**Standard error of an accelerator concentration found by standard addition in stripping analysis**

An accelerator such as SPS, bis(3-sulfopropyl) disulfide, can be determined in a copper via-fill bath from the stripping charge of a cell that contains a bath sample. Known amounts of SPS are added, a straight line is fitted to the charge, and the line is extrapolated back to zero response. The derivation below gives the standard error of the extrapolated concentration, including the error of the blank that is subtracted. It also gives the shift that results when an aged bath with a raised blank is corrected with the blank of a fresh bath.

**1. Premises and conventions**

The cell concentration c is the SPS concentration that the bath sample alone produces in the measuring cell. The added concentration x is the further SPS concentration produced by the standard. Both refer to the same final volume.

(P1) N solutions are prepared. Each contains the same bath aliquot and is made up to the same volume. Solution i has the added concentration xᵢ, whose error is neglected. At least two of the xᵢ differ, and N is at least 3.

(P2) The stripping charge is linear in the total SPS concentration:

Yᵢ = B + k(c + xᵢ) + eᵢ, with k > 0.

B is the blank, the mean charge of a solution that matches the cell in everything except SPS, which it lacks. The sensitivity k is the same for all N solutions.

(P3) The blank is measured M times in such a matched solution. Its readings are B + uⱼ, with mean B̄ = B + ū.

(P4) The errors eᵢ and uⱼ are mutually uncorrelated, with mean zero and the same variance σ².

A bar denotes a mean: x̄ and ē are means over the N solutions, and ū is the mean over the M blank readings. The blank-corrected response is yᵢ = Yᵢ − B̄. The spread of the additions is

Sxx = Σ(xᵢ − x̄)²,

which is positive by P1. Sums without stated limits run over the N solutions.

**2. The fitted line and its intercept**

The line y = a + bx is chosen to minimise Q = Σ(yᵢ − a − bxᵢ)². Write each term as

yᵢ − a − bxᵢ = (ȳ − a − bx̄) + [(yᵢ − ȳ) − b(xᵢ − x̄)].

The first bracket is the same for every i, and the second sums to zero. The cross term in the square therefore vanishes:

Q = N(ȳ − a − bx̄)² + Σ[(yᵢ − ȳ) − b(xᵢ − x̄)]².

The first part is zero for a = ȳ − bx̄. The second is a quadratic in b with the positive leading coefficient Sxx, and its minimum lies at

b = Σ(xᵢ − x̄)(yᵢ − ȳ)/Sxx = Σ(xᵢ − x̄)yᵢ/Sxx.

The last form follows from Σ(xᵢ − x̄) = 0.

Without errors, P2 gives y = kc + kx. The intercept is then kc, the slope is k, and their ratio is c. The estimate of the cell concentration is therefore

ĉ = a/b = ȳ/b − x̄.

The fitted line crosses y = 0 at x = −ĉ, so ĉ is the distance from the origin to that crossing.

**3. How the reading errors enter**

Define z = c + x̄, the distance from the zero-response point of the true line to the centre of the additions. Averaging P2 and subtracting the blank gives

ȳ = kz + η, with η = ē − ū.

Inserting the readings in the slope formula gives

b = k + β, with β = Σ(xᵢ − x̄)eᵢ/Sxx.

The blank error ū is common to all yᵢ, so it drops out of the slope. The error of the estimate is then

ĉ − c = ȳ/b − z = (kz + η − kz − βz)/b = (η − zβ)/b.

This identity holds for any nonzero b. It shows two sources of error: η displaces the whole line vertically, and β tilts it about its centre. The tilt is multiplied by the extrapolation distance z.

**4. Variances**

By P4, the two means ē and ū are uncorrelated and have variances σ²/N and σ²/M. Hence

Var(η) = σ²(1/N + 1/M).

The slope error is a weighted sum of uncorrelated errors, so

Var(β) = σ² Σ(xᵢ − x̄)²/Sxx² = σ²/Sxx.

The covariance of η and β comes from ē alone, because ū is uncorrelated with every eᵢ:

Cov(η, β) = σ² Σ(xᵢ − x̄)/(N·Sxx) = 0.

The numerator of the error identity thus has the variance

Var(η − zβ) = σ²(1/N + 1/M + z²/Sxx).

For |β| much smaller than k, the denominator b is replaced by k to first order in the errors. The standard error is defined here as the standard deviation of this linearised error:

SE(ĉ) = (σ/k) √(1/N + 1/M + z²/Sxx).

**5. Replacing the unknowns by estimates**

The variance σ² is estimated from the residuals rᵢ = yᵢ − a − bxᵢ. Inserting the expressions of section 3 gives

rᵢ = eᵢ − ē − β(xᵢ − x̄).

The blank error has cancelled again. Since Σ(xᵢ − x̄)(eᵢ − ē) = βSxx, squaring and summing gives

Σrᵢ² = Σ(eᵢ − ē)² − β²Sxx.

The expected value of the first term is (N − 1)σ², and that of the second is σ². The expected sum is therefore (N − 2)σ², and

s² = Σrᵢ²/(N − 2)

is an unbiased estimate of σ². The slope k is estimated by b, and z by ẑ = ȳ/b. The result is

SE(ĉ) = (s/b) √(1/N + 1/M + ȳ²/(b²Sxx)).

If the blank is known without error, the term 1/M is absent:

SE₀(ĉ) = (s/b) √(1/N + ȳ²/(b²Sxx)).

In both formulas ȳ is the blank-corrected mean. Inserting the uncorrected mean Ȳ would add B̄/b to the extrapolation distance, although the blank does not lengthen it.

If the cell volume is D times the volume of the bath aliquot, the bath concentration is Dĉ. With D free of error, its standard error is D·SE(ĉ).

**6. Limits without the linearisation**

The replacement of b by k can be checked. For a trial distance ζ, the quantity ȳ − bζ equals η − zβ when ζ is the true z. Its variance was found in section 4 without any expansion. The trial values that agree with the data within one estimated standard deviation satisfy

(ȳ − bζ)² ≤ s²(v + ζ²/Sxx), with v = 1/N + 1/M.

Divide by b² and define g = s²/(b²Sxx), the squared relative standard error of the slope. The condition becomes

(1 − g)ζ² − 2ẑζ + ẑ² − s²v/b² ≤ 0.

For g < 1 the parabola opens upward, and the allowed values lie between its two roots

ζ = [ẑ ± √(gẑ² + (1 − g)s²v/b²)]/(1 − g).

The half-width of this interval is

H = √(gẑ² + (1 − g)s²v/b²)/(1 − g).

As g tends to zero at fixed gẑ² and s²v/b², H tends to √(gẑ² + s²v/b²), which is SE(ĉ). Subtracting x̄ from both roots gives limits for c with the same half-width.

**7. Choosing the additions**

Let the additions be equally spaced from 0 to X, so that xᵢ = iX/(N − 1) with i = 0 to N − 1. Then x̄ = X/2. The sums of i and i² give

Sxx = X²N(N + 1)/[12(N − 1)].

Inserting this in the result of section 4 gives

SE(ĉ) = (σ/k) √(1/N + 1/M + [12(N − 1)/(N(N + 1))](c/X + 1/2)²).

At fixed N and M, a larger X lowers the error through the ratio c/X, as long as P2 still holds at the highest addition. For X much larger than c the square root tends to

√((4N − 2)/(N(N + 1)) + 1/M).

A wider range therefore cannot remove the term 1/M. That term falls when the blank is measured more often.

How far can a wider range of additions lower the standard error? The plot shows k·SE(ĉ)/σ against X/c for N = 5 equally spaced additions, with the blank measured once, measured 3 times, or known without error. All three curves fall steeply at first and then flatten, and the level they approach is higher when the blank is measured less often.

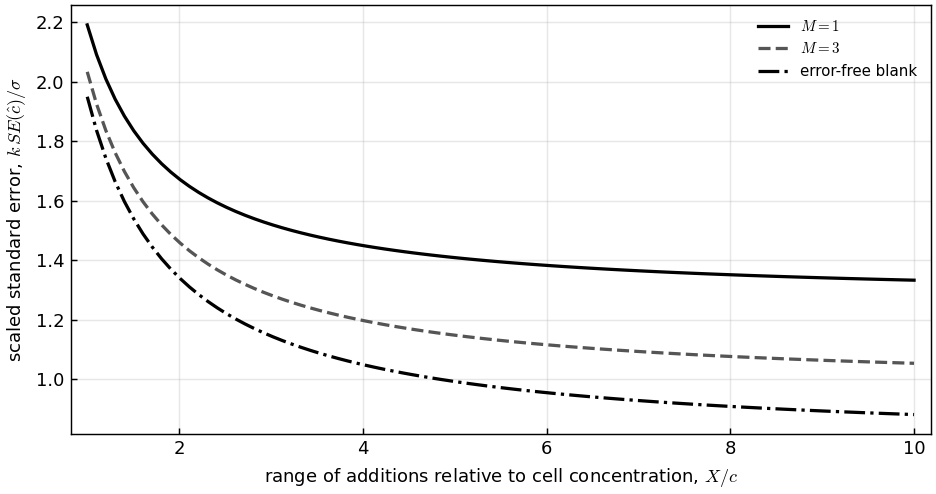

**8. A blank that belongs to another bath**

Suppose the aged bath has the measured blank B̄, but a smaller value B_f from a fresh bath is subtracted. Each corrected response is then too high by the same amount Δ = B̄ − B_f. The slope and all residuals stay unchanged, and the intercept rises by Δ. The estimate is shifted by

ĉ_f − ĉ = Δ/b.

Neither the straightness of the line nor the scatter s reveals this shift, because the residuals do not contain Δ. The standard error of section 5 describes random errors and does not include it.

**9. Illustration: SPS in an aged via-fill bath with a raised blank**

The following readings are made-up data for a model bath. One volume of aged bath is brought to D = 5 volumes in the cell, and N = 5 solutions are measured.

Added SPS (mg/L) | stripping charge Y (mC)
0 | 3.45
0.5 | 4.58
1.0 | 5.86
1.5 | 6.97
2.0 | 8.25

Three readings of the matched, SPS-free blank give 1.47, 1.53 and 1.50 mC. The blank of the fresh bath is given as 1.10 mC.

Step 1, means. The aged blank is B̄ = 1.500 mC. The additions have x̄ = 1 mg/L and Sxx = 2.50 (mg/L)². The corrected mean response is ȳ = 4.322 mC.

Step 2, line. The slope is b = 2.398 mC·L/mg, and the intercept is a = 1.924 mC. The cell concentration is

ĉ = a/b = 0.8023 mg/L.

Step 3, scatter. The residuals give s = 0.0499 mC with N − 2 = 3 degrees of freedom.

Step 4, standard error. The three terms under the root are 1/N = 0.200, 1/M = 0.333 and ȳ²/(b²Sxx) = 1.30. Hence

SE(ĉ) = 0.0282 mg/L.

The slope term supplies 71 % of the variance, more than the other two terms together. With an error-free blank the standard error would be SE₀ = 0.0255 mg/L.

Step 5, check of the linearisation. The squared relative slope error is g = 1.73 × 10⁻⁴. The half-width H differs from SE(ĉ) by 0.015 %, so the first-order formula serves for these data.

Step 6, bath concentration. Multiplication by D gives 4.01 mg/L SPS in the aged bath, with a standard error of 0.14 mg/L.

Step 7, effect of the wrong blank. Subtracting the fresh-bath blank would raise ĉ by Δ/b = 0.167 mg/L, which is more than five times SE(ĉ). The bath would then be reported at 4.85 mg/L instead of 4.01 mg/L, with the same slope and the same residual scatter.